# Flux signal-to-noise limit of an actively quenched SPAD

## Statement

Photons trigger a single-photon avalanche diode (SPAD) as a Poisson process of constant rate $n$, proportional to the flux. Each count starts a fixed dead time $d$, during which triggers are lost without prolonging it. The model has no dark triggers or afterpulses. Put $x=nd$.

To leading order in the exposure $T$ at fixed $n$ and $d$, the count $N$ is Gaussian with mean and variance

$$M=\frac{nT}{1+x},\qquad V=\frac{nT}{(1+x)^3}.\tag{1}$$

For known $d$, the inferred rate $\hat n$ and the flux signal-to-noise ratio $S=n/\sigma_{\hat n}$ are

$$\hat n=\frac{N}{T-Nd},\qquad S=\sqrt{\frac{nT}{1+x}}=\sqrt M.\tag{2}$$

With rising flux, $S$ saturates at $S_\infty=\sqrt{T/d}$. The long-time limit is taken first, so $V\gg1$ is a premise. Errors are propagated to first order.

## Inverse problem

The following data for a model 4H-SiC SPAD are made for this exercise. At constant flux, $K$ = 10000 independent exposures of 10 ms give a sample mean of 74359.4 counts and a sample variance of 4920. One further exposure at a higher flux gives $N_2$ = 95240 counts. Find $n$, $d$, $S_\infty$ and the second rate $n_2$, with their errors.

| Quantity | Inferred value | Relative standard error |
|---|---|---|
| $n$ | 2.89 × 10⁷ s⁻¹ | 0.71 % |
| $d$ | 99.9 ns | 0.24 % |
| $S_\infty$ | 316.4 | 0.12 % |
| $n_2$ | 1.96 × 10⁸ s⁻¹ | 4.8 % |

## Proof of the statement

Poisson triggers have no memory, so the intervals between counts are independent, each being $d$ plus an exponential wait. Their mean is $\mu=d+1/n$ and their variance is $1/n^2$.

Start the clock at a count; another start alters the first interval and leaves the leading order unchanged. Then $N\ge k$ is equivalent to the sum of $k$ intervals being at most $T$. By the central limit theorem,

$$P(N\ge k)\simeq\Phi\!\left(\frac{T-k\mu}{\sqrt k/n}\right),$$

where $\Phi$ is the standard normal distribution function. For $k=T/\mu+z\sqrt{T/(n^2\mu^3)}$, the argument tends to $-z$ as $T\to\infty$. Hence $N$ has mean $T/\mu$ and variance $T/(n^2\mu^3)$, which is (1).

Solving the mean for $n$ gives $\hat n$. Its slope at $N=M$ is $\partial\hat n/\partial N=(1+x)^2/T$, so

$$\sigma_{\hat n}^2=\frac{(1+x)^4}{T^2}\,V=\frac{n(1+x)}{T}.$$

This proves (2). Finally, $S^2=(T/d)\,x/(1+x)$ increases with $x$ towards $T/d$.

## Inversion and errors

Equation (1) gives $M/V=(1+x)^2$, so

$$n=\frac MT\sqrt{\frac MV},\qquad d=\frac TM\left(1-\sqrt{\frac VM}\right).\tag{3}$$

The sample values yield $x$ = 2.89 and the tabulated $n$ and $d$. With $d$ known, one exposure at this flux has $S$ = 273, or 86 % of $S_\infty$.

How much can a higher flux still improve $S$? The plot shows (2) against $n$ for $T$ = 10 ms and $d$ = 99.9 ns, taken as known: $S$ follows the dead-time-free value $\sqrt{nT}$ while $x\ll1$ and levels off towards $S_\infty$ beyond $x\approx1$. The further exposure, at 6.8 times the rate of the first series, raises $S$ only from 273 to 309.

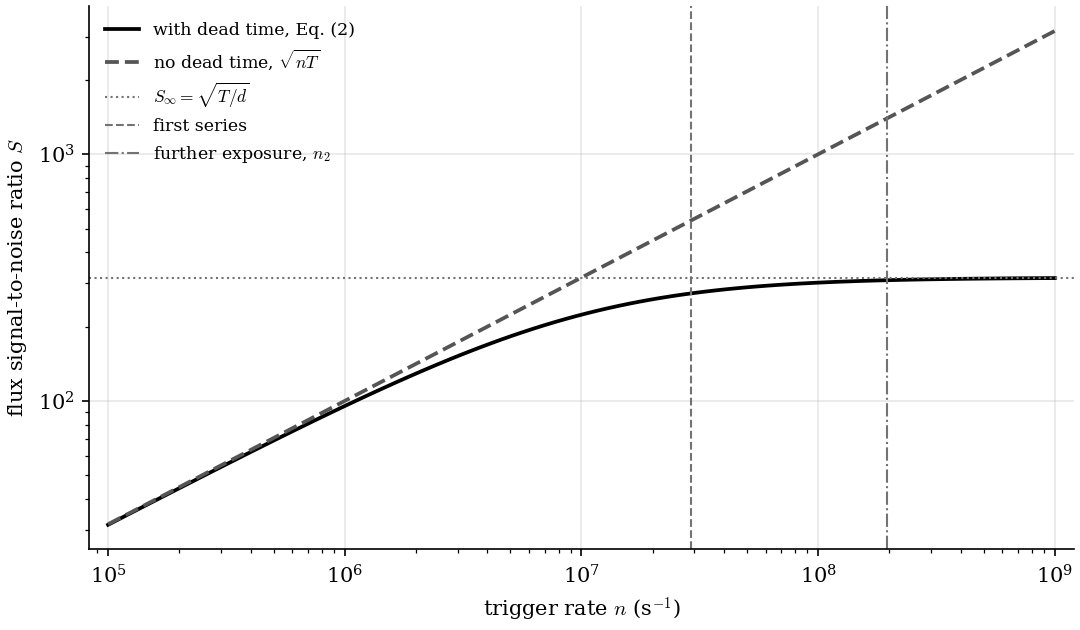

For Gaussian counts, the sample mean and variance are independent, with relative standard errors $\epsilon_M=\sqrt{V/K}/M$ = 9.4 × 10⁻⁶ and $\epsilon_V=\sqrt{2/(K-1)}$ = 0.014. Logarithmic differentiation of (3) gives

$$\frac{\delta n}{n}=\frac32\frac{\delta M}{M}-\frac12\frac{\delta V}{V},\qquad 
\frac{\delta d}{d}=\left(\frac1{2x}-1\right)\frac{\delta M}{M}-\frac1{2x}\frac{\delta V}{V}.$$

Therefore

$$\epsilon_n^2=\frac{9\epsilon_M^2+\epsilon_V^2}{4},\qquad 
\epsilon_d^2=\left(\frac1{2x}-1\right)^2\epsilon_M^2+\frac{\epsilon_V^2}{4x^2},$$

and $S_\infty$ has the relative error $\epsilon_d/2$.

Inserting $N_2$ and the inferred $d$ into (2) gives $n_2$, with $x_2=n_2d$ = 19.6 and a count variance of 225 by (1). Equation (2) also gives $\partial\ln\hat n/\partial\ln d=\hat nd$. The further exposure is independent of the first series, so

$$\epsilon_{n_2}^2=\frac1{N_2}+x_2^2\,\epsilon_d^2.$$

Counting contributes a relative error of 0.32 % and the dead-time uncertainty contributes 4.8 %. The calibration of $d$ thus dominates the error of $n_2$; the two contributions would be equal at $\epsilon_d=1/(x_2\sqrt{N_2})$ = 1.7 × 10⁻⁴.